\section{Potential versus density superposition in two-centre matrix elements}

\subsection{Definitions and statement of the result}

Hartree atomic units are used, the electrons are spin-unpolarised and the orbitals are real. Two atoms $A$ and $B$, a distance $R$ apart, have nuclear potentials $v_A$ and $v_B$ and fixed reference electron densities $n_A\ge0$ and $n_B\ge0$. A normalised basis function $\phi_\mu$ is centred on $A$, and another, $\phi_\nu$, on $B$. Their overlap density, overlap integral and kinetic matrix element are
\begin{equation}
\rho=\phi_\mu\phi_\nu,\qquad S=\int\rho\,d^3r,\qquad
T_{\mu\nu}=\langle\mu|-\tfrac12\nabla^2|\nu\rangle .
\end{equation}
The Hartree and exchange-correlation potentials of a density $n$ are
\begin{equation}\label{eq:pots}
v_{\rm H}[n](\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad
v_{xc}[n](\mathbf r)=\frac{\delta E_{xc}}{\delta n(\mathbf r)},
\end{equation}
with the zero of potential fixed by $v_{xc}[0]=0$. The effective potential of atom $X=A,B$ alone is $V_X=v_X+v_{\rm H}[n_X]+v_{xc}[n_X]$.

Potential superposition defines the two-centre element of the zeroth-order tight-binding Hamiltonian $H^0$ by adding the two atomic potentials,
\begin{equation}\label{eq:hpot}
H^{\rm pot}_{\mu\nu}=T_{\mu\nu}+\langle\mu|V_A+V_B|\nu\rangle .
\end{equation}
Density superposition adds the densities first and forms the potential of their sum,
\begin{equation}\label{eq:hdens}
H^{\rm dens}_{\mu\nu}=T_{\mu\nu}+\langle\mu|v_A+v_B+v_{\rm H}[n_A+n_B]+v_{xc}[n_A+n_B]|\nu\rangle .
\end{equation}
The same orbitals, densities and functional enter both definitions. All matrix elements and electrostatic energies are taken to converge absolutely, and $n_A^{4/3}$, $n_B^{4/3}$ and $|\rho|^{4/3}$ to be integrable. By H\"older's inequality $|\rho|(n_A+n_B)^{1/3}$ is then integrable too.

The difference $\Delta_{\mu\nu}=H^{\rm dens}_{\mu\nu}-H^{\rm pot}_{\mu\nu}$ will be shown to be
\begin{equation}\label{eq:general}
\Delta_{\mu\nu}=\langle\mu|\delta v_{xc}|\nu\rangle,\qquad
\delta v_{xc}=v_{xc}[n_A+n_B]-v_{xc}[n_A]-v_{xc}[n_B].
\end{equation}
For exchange in the local-density approximation (LDA), which assigns to each point the exchange energy per volume of a uniform gas of the local density, the difference potential is
\begin{equation}\label{eq:lda}
\delta v_x=c\left[n_A^{1/3}+n_B^{1/3}-(n_A+n_B)^{1/3}\right]\ge0,\qquad
c=\left(\frac3\pi\right)^{1/3}.
\end{equation}
At a point where $n_A=n_B=n$ it becomes
\begin{equation}\label{eq:equal}
\delta v_x=\kappa\,c\,n^{1/3},\qquad \kappa=2-2^{1/3}.
\end{equation}
The constants are $c=0.9847$ and $\kappa=0.7401$.

\subsection{Route I: subtraction of operators and exchange in real space}

\paragraph{Cancellation of the linear terms.}
Subtract Eq.~\eqref{eq:hpot} from Eq.~\eqref{eq:hdens}. The kinetic element and the two nuclear potentials occur once in each and cancel, leaving
\begin{equation}
\Delta_{\mu\nu}=\langle\mu|v_{\rm H}[n_A+n_B]-v_{\rm H}[n_A]-v_{\rm H}[n_B]|\nu\rangle
+\langle\mu|\delta v_{xc}|\nu\rangle .
\end{equation}
The Coulomb kernel in Eq.~\eqref{eq:pots} does not depend on the density, so at every point
\begin{equation}
v_{\rm H}[n_A+n_B](\mathbf r)=\int\frac{n_A(\mathbf r')+n_B(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'
=v_{\rm H}[n_A](\mathbf r)+v_{\rm H}[n_B](\mathbf r).
\end{equation}
The Hartree parts of the two schemes are therefore identical, however strongly the densities overlap. This proves Eq.~\eqref{eq:general}.

\paragraph{The exchange potential.}
In the uniform gas the plane waves with $k<k_F$ are doubly occupied, and $n=k_F^3/(3\pi^2)$. Let $j_0(x)=\sin x/x$ and $j_1(x)=\sin x/x^2-\cos x/x$ be the spherical Bessel functions, which obey $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$. The second relation is equivalent to $(x^2j_1)'=x^2j_0$. The angular average of a plane wave is $j_0$, so the spin-summed density matrix between two points a distance $\ell$ apart is
\begin{equation}
\gamma(\ell)=\frac1{\pi^2}\int_0^{k_F}k^2j_0(k\ell)\,dk=3n\,\frac{j_1(k_F\ell)}{k_F\ell}.
\end{equation}
Each spin has the density matrix $\gamma/2$ and contributes $-\tfrac12\int(\gamma/2)^2\ell^{-1}d^3\ell$ to the exchange energy per volume. The two spins together give
\begin{equation}\label{eq:hole}
e_x=-\frac14\int_0^\infty\frac{\gamma(\ell)^2}{\ell}\,4\pi\ell^2\,d\ell
=-\frac{9\pi n^2}{k_F^2}\int_0^\infty\frac{j_1(x)^2}{x}\,dx .
\end{equation}
The two derivative relations yield
\begin{equation}
\frac{d}{dx}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{x}.
\end{equation}
Since $j_0^2+j_1^2$ equals $1$ at the origin and vanishes at infinity, the last integral in Eq.~\eqref{eq:hole} is $1/4$. Inserting $k_F=(3\pi^2n)^{1/3}$ and differentiating the local functional $E_x=\int e_x\,d^3r$ gives
\begin{equation}\label{eq:vx}
e_x=-\frac34\,c\,n^{4/3},\qquad v_x=\frac{de_x}{dn}=-c\,n^{1/3}.
\end{equation}
Substitution of $v_x$ for the three densities in Eq.~\eqref{eq:general} produces the expression in Eq.~\eqref{eq:lda}. For equal densities its bracket is $2n^{1/3}-(2n)^{1/3}$, which is Eq.~\eqref{eq:equal}.

\paragraph{Sign and bounds.}
Put $x_A=n_A^{1/3}$ and $x_B=n_B^{1/3}$. Then
\begin{equation}\label{eq:cube}
(x_A+x_B)^3-(n_A+n_B)=3x_Ax_B(x_A+x_B)\ge0 .
\end{equation}
The cube root is strictly increasing, so $x_A+x_B\ge(n_A+n_B)^{1/3}$. Hence $\delta v_x\ge0$, with equality precisely where one of the densities vanishes.

For positive densities $\delta v_x$ increases with $n_A$, because
\begin{equation}
\frac{\partial\,\delta v_x}{\partial n_A}=\frac c3\left[n_A^{-2/3}-(n_A+n_B)^{-2/3}\right]>0,
\end{equation}
and by symmetry it increases with $n_B$. Let $n_<$ and $n_>$ be the smaller and the larger density at a point. Lowering $n_>$ to $n_<$ gives a lower bound, and $n_>^{1/3}\le(n_A+n_B)^{1/3}$ gives an upper bound:
\begin{equation}\label{eq:bounds}
\kappa\,c\,n_<^{1/3}\le\delta v_x\le c\,n_<^{1/3}.
\end{equation}
The smaller density thus fixes the difference potential to within the factor $\kappa$.

\subsection{Route II: switching on the atoms and exchange in momentum space}

\paragraph{Matrix elements as slopes of an energy.}
Add $\lambda/2$ to each of the elements $P_{\mu\nu}$ and $P_{\nu\mu}$ of the one-particle density matrix in the atomic basis. The kinetic energy changes by $\lambda T_{\mu\nu}$ and the density by $\lambda\rho$. By the chain rule, the Kohn--Sham matrix element is the derivative of the energy with respect to $\lambda$ at $\lambda=0$.

On this route the reference densities are positive and the functional is local, $E_{xc}=\int e(n)\,d^3r$. The function $e$ is continuously differentiable for $n\ge0$ with $e(0)=e'(0)=0$, and has three continuous derivatives for $n>0$. It is continued as an even function, so that variations of either sign are defined.

Switch on atom $A$, nucleus and electrons together, with a strength $s$, and atom $B$ with a strength $t$, both between $0$ and $1$. For the density $\tilde n=sn_A+tn_B+\lambda\rho$ the potential energy of the electrons is
\begin{equation}\label{eq:U}
\begin{split}
U(s,t,\lambda)={}&\int(sv_A+tv_B)\,\tilde n\,d^3r
+\frac12\iint\frac{\tilde n(\mathbf r)\,\tilde n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'\\
&+\int e(\tilde n)\,d^3r .
\end{split}
\end{equation}
Let $G(s,t)$ be $\partial U/\partial\lambda$ at $\lambda=0$. The two schemes sample $G$ at different corners of the unit square:
\begin{equation}
H^{\rm dens}_{\mu\nu}=T_{\mu\nu}+G(1,1),\qquad
H^{\rm pot}_{\mu\nu}=T_{\mu\nu}+G(1,0)+G(0,1).
\end{equation}
At the fourth corner the nuclear term is absent, the Hartree term is of order $\lambda^2$ and $e'(0)=0$, so $G(0,0)=0$. Applying the fundamental theorem of calculus in $s$ and in $t$,
\begin{equation}\label{eq:square}
\begin{split}
\Delta_{\mu\nu}&=G(1,1)-G(1,0)-G(0,1)+G(0,0)\\
&=\int_0^1\!\!\int_0^1\frac{\partial^2G}{\partial s\,\partial t}\,ds\,dt .
\end{split}
\end{equation}
The double integral means the limit $\eta\to0$ of the integral over $\eta\le s,t\le1$. We require that $G$ be continuous on the closed square and that the derivatives and this limit may be taken under the spatial integral; these conditions are verified for exchange below.

The integrand of Eq.~\eqref{eq:square} is a third derivative of $U$. The first two terms of Eq.~\eqref{eq:U} form a polynomial of second degree in $s$, $t$ and $\lambda$, whose third derivatives vanish. No electrostatic term survives, and the local term gives
\begin{equation}\label{eq:K}
\Delta_{\mu\nu}=\int\rho\,K\,d^3r,\qquad
K=n_An_B\int_0^1\!\!\int_0^1e'''(sn_A+tn_B)\,ds\,dt .
\end{equation}
Integration over $s$ and then over $t$ yields
\begin{equation}
\begin{split}
K&=n_B\int_0^1\left[e''(n_A+tn_B)-e''(tn_B)\right]dt\\
&=e'(n_A+n_B)-e'(n_A)-e'(n_B).
\end{split}
\end{equation}
Because $v_{xc}=e'$ for a local functional, this is Eq.~\eqref{eq:general}.

\paragraph{The third derivative for exchange.}
For a uniform gas with occupation $f_{\mathbf k}$ per spin, the density and the exchange energy per volume are
\begin{equation}
n=2\int\frac{d^3k}{(2\pi)^3}\,f_{\mathbf k},\qquad
e_x=-\iint\frac{d^3k\,d^3k'}{(2\pi)^6}\,\frac{4\pi f_{\mathbf k}f_{\mathbf k'}}{|\mathbf k-\mathbf k'|^2}.
\end{equation}
The energy is a symmetric quadratic form in the occupations, so its first variation is
\begin{equation}
\delta e_x=2\int\frac{d^3k}{(2\pi)^3}\,\Sigma(k)\,\delta f_{\mathbf k},\qquad
\Sigma(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf k'|^2}.
\end{equation}
An infinitesimal increase of $n$ fills states at the Fermi surface, whence $e_x'(n)=\Sigma(k_F)$. For $\mathbf k$ on that surface put $\mathbf q=\mathbf k'-\mathbf k$ and measure the polar angle $\theta$ from $-\mathbf k$. The condition $k'<k_F$ becomes $q<2k_F\cos\theta$ with $\cos\theta>0$. The factor $q^2$ of the volume element cancels the Coulomb denominator, and
\begin{equation}
e_x'(n)=-\frac1\pi\int_0^1 2k_F\cos\theta\;d(\cos\theta)=-\frac{k_F}{\pi}=-\left(\frac{3n}{\pi}\right)^{1/3}.
\end{equation}
This determines $c$ without use of Route I. Two further derivatives give
\begin{equation}\label{eq:third}
e_x'''(n)=\frac{2c}{9}\,n^{-5/3}>0 .
\end{equation}
The integrand of $K$ is positive, so the sign in Eq.~\eqref{eq:lda} is established before the integral is done.

\paragraph{Integration over the square.}
Cut the square along its diagonal. In the triangle $t<s$ put $t=sw$ with $0<w<1$, so that $ds\,dt=s\,ds\,dw$. The dependence on $s$ separates into $\int_0^1s^{-2/3}ds=3$, which shows that the singularity at the origin is integrable. The other triangle follows by interchanging $A$ and $B$, and
\begin{equation}\label{eq:triangles}
K=\frac{2c}{3}\,n_An_B\int_0^1\left[(n_A+wn_B)^{-5/3}+(n_B+wn_A)^{-5/3}\right]dw .
\end{equation}
The first term integrates to $c\,[n_A^{1/3}-n_A(n_A+n_B)^{-2/3}]$ and the second to the same expression with the atoms interchanged. Their sum is Eq.~\eqref{eq:lda}. For equal densities Eq.~\eqref{eq:triangles} reduces to
\begin{equation}
K=\frac{4c}{3}\,n^{1/3}\int_0^1(1+w)^{-5/3}dw=2\left(1-2^{-2/3}\right)c\,n^{1/3},
\end{equation}
which is Eq.~\eqref{eq:equal}.

To verify the interchanges, note that $|e_x'(\tilde n)|\le c\,(n_A+n_B)^{1/3}+c\,|\lambda\rho|^{1/3}$ on the whole square. On the truncated square,
\begin{equation}
n_An_B\,e_x'''(sn_A+tn_B)\le\frac{2c}{9}\,\eta^{-5/3}(n_A+n_B)^{1/3}.
\end{equation}
As $\eta\to0$ the truncated integral rises monotonically to $K$, which is at most $2c\,(n_A+n_B)^{1/3}$. Each of these bounds is integrable after multiplication by $|\rho|$. Dominated convergence then gives the continuity of $G$ and justifies the derivatives and the limit under the spatial integral.

\subsection{A model of the Si--Si $ss\sigma$ integral}

Take two silicon atoms at $R=2.35$~\AA{} and LDA exchange without correlation. Each valence $s$ function is modelled by a positive Gaussian of assumed exponent $a=0.35$~\AA$^{-2}$. Each reference density is assumed to consist of $N_v=4$ electrons with the same radial distribution and no core contribution:
\begin{equation}
\phi_X=\left(\frac{2a}{\pi}\right)^{3/4}e^{-ar_X^2},\qquad n_X=N_v\phi_X^2 ,
\end{equation}
where $r_X$ is the distance from nucleus $X$. The numbers below belong to this model.

Place the origin at the bond midpoint, with $A$ at $z=-R/2$ and $B$ at $z=R/2$. Then $r_{A,B}^2=r^2\pm Rz+R^2/4$, and
\begin{equation}
n_{A,B}=n_m\,e^{-2ar^2\mp2aRz},\qquad \rho=\frac{n_m}{N_v}\,e^{-2ar^2},
\end{equation}
where the density $n_m$ of one atom at the midpoint and the overlap are
\begin{equation}
n_m=N_v\left(\frac{2a}{\pi}\right)^{3/2}S,\qquad S=e^{-aR^2/2}.
\end{equation}
Their values are $n_m=0.160$~\AA$^{-3}$ and $S=0.380$. By Eq.~\eqref{eq:equal} the difference potential at the midpoint is 5.70~eV.

Following Route I, Eq.~\eqref{eq:lda} factorises as
\begin{equation}
\delta v_x=c\,n_m^{1/3}e^{-2ar^2/3}\,h(2aRz),\qquad
h(y)=2\cosh\frac y3-(2\cosh y)^{1/3}.
\end{equation}
The product $\rho\,\delta v_x$ contains $e^{-8ar^2/3}$, whose integral over the plane perpendicular to the bond supplies the factor $3\pi/(8a)$. With $u=z\sqrt{8a/3}$ and $\beta=R\sqrt{3a/2}$,
\begin{equation}\label{eq:model}
\Delta_{ss\sigma}=\frac{D}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-u^2}h(\beta u)\,du,\qquad
D=\left(\frac34\right)^{3/2}S\,c\,n_m^{1/3}.
\end{equation}
Here $\beta=1.70$ and $D=1.90$~eV, and quadrature gives $\Delta_{ss\sigma}=1.234$~eV. The bounds of Eq.~\eqref{eq:bounds} read $\kappa e^{-|y|/3}\le h(y)\le e^{-|y|/3}$. Completing the square in the integral turns them into
\begin{equation}
\kappa M\le\Delta_{ss\sigma}\le M,\qquad M=D\,e^{\beta^2/36}\,\mathrm{erfc}(\beta/6),
\end{equation}
an interval from 1.05 to 1.42~eV.

The difference $\Delta_{ss\sigma}$ is plotted on a logarithmic scale against the distance $R$, together with its two bounds, for fixed $a=0.35$~\AA$^{-2}$ and $N_v=4$. It falls steeply as the atoms separate, mainly through the prefactor $D\propto S^{4/3}$. It stays between $\kappa M$ and $M$ throughout, moving from the lower bound towards the upper one as $R$ grows and the two densities become more unequal away from the midplane.

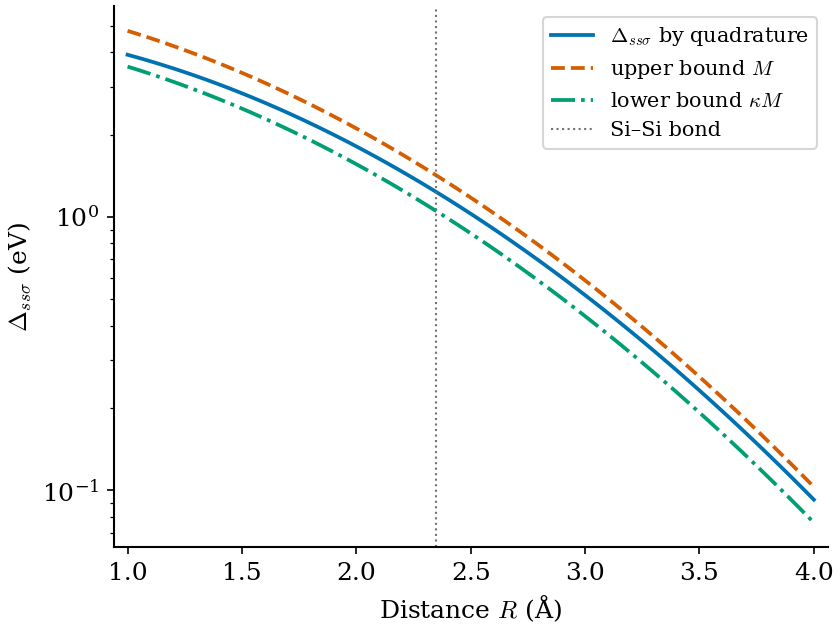

Following Route II, the exchange term of Eq.~\eqref{eq:U} becomes, with the same substitution,
\begin{equation}
U_x=-\frac{3\pi c}{4}\,n_m^{4/3}\left(\frac{3}{8a}\right)^{3/2}
\int_{-\infty}^{\infty}e^{-u^2}\left|se^{-\beta u}+te^{\beta u}+\frac{\lambda}{N_v}\right|^{4/3}du .
\end{equation}
A central difference of $U_x(1,1,\lambda)-U_x(1,0,\lambda)-U_x(0,1,\lambda)$ between $\lambda=\pm0.001$ gives the slope 1.234~eV, in agreement with Eq.~\eqref{eq:model}.

Let the two $s$ functions form an isolated block with an on-site element $\varepsilon$ that is the same in both schemes, and an off-diagonal element $H$. The even and odd combinations have the energies $E_\pm=(\varepsilon\pm H)/(1\pm S)$. Passing from potential to density superposition therefore raises $E_+$ by $\Delta_{ss\sigma}/(1+S)=0.894$~eV and lowers $E_-$ by $\Delta_{ss\sigma}/(1-S)=1.99$~eV.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes start from the two-centre definitions \eqref{eq:hpot} and \eqref{eq:hdens}, which contain no third atom and concern orbitals on different atoms. Neither uses spherical symmetry or neutrality of the atoms. Both need the same orbitals and reference densities in the two schemes. If potential superposition is built from other densities $\bar n_A$ and $\bar n_B$ with unchanged orbitals, the Hartree parts differ by $\langle\mu|v_{\rm H}[n_A+n_B-\bar n_A-\bar n_B]|\nu\rangle$, and the subtracted exchange-correlation potentials are those of $\bar n_A$ and $\bar n_B$.

The value of $\Delta_{\mu\nu}$ also rests on the convention $v_{xc}[0]=0$. A constant $C$ added to $v_{xc}$ enters Eq.~\eqref{eq:hdens} once and Eq.~\eqref{eq:hpot} twice, and changes the difference by $-CS$. The value of $c$ rests, on both routes, on a spin-unpolarised Fermi sphere with the Coulomb interaction.

\paragraph{Route I.}
The proof of Eq.~\eqref{eq:general} uses the linearity of the Hartree potential and the existence of $v_{xc}$ at the three densities $n_A$, $n_B$ and $n_A+n_B$. It needs neither locality nor any information about intermediate densities, so it covers gradient-dependent and nonlocal density functionals whose potentials exist there. The sign argument, Eq.~\eqref{eq:cube}, and the bounds, Eq.~\eqref{eq:bounds}, use the cube-root law of Eq.~\eqref{eq:vx} and non-negative densities. A correlation potential adds its own term to Eq.~\eqref{eq:general}, to which these two arguments do not apply.

\paragraph{Route II.}
This route uses the quadratic form of the electrostatic energy, a local functional with $e'(0)=0$, positive reference densities, and differentiability along the whole family $sn_A+tn_B$, together with the interchanges verified above for exchange. Its sign argument does not need a power law. By Eq.~\eqref{eq:K}, any local functional that meets these conditions and has $e'''(n)\ge0$ for $0<n\le n_A+n_B$ gives $\delta v_{xc}\ge0$ at that point. Convexity of the potential as a function of density is thus sufficient, and Eq.~\eqref{eq:third} is one instance of it.

\paragraph{From the potential to the matrix element.}
On either route the inequality in Eq.~\eqref{eq:lda} is a statement about a potential. The inequality $\Delta_{\mu\nu}\ge0$ follows for LDA exchange under the further premise $\rho\ge0$, which the two positive $s$ functions of the model satisfy. Reversing the sign of one orbital reverses both $S$ and $\Delta_{\mu\nu}$. When $\rho$ changes sign in space, its positive and negative regions contribute with opposite signs, and Eq.~\eqref{eq:bounds} limits the magnitude:
\begin{equation}
|\Delta_{\mu\nu}|\le c\int|\rho|\,n_<^{1/3}\,d^3r .
\end{equation}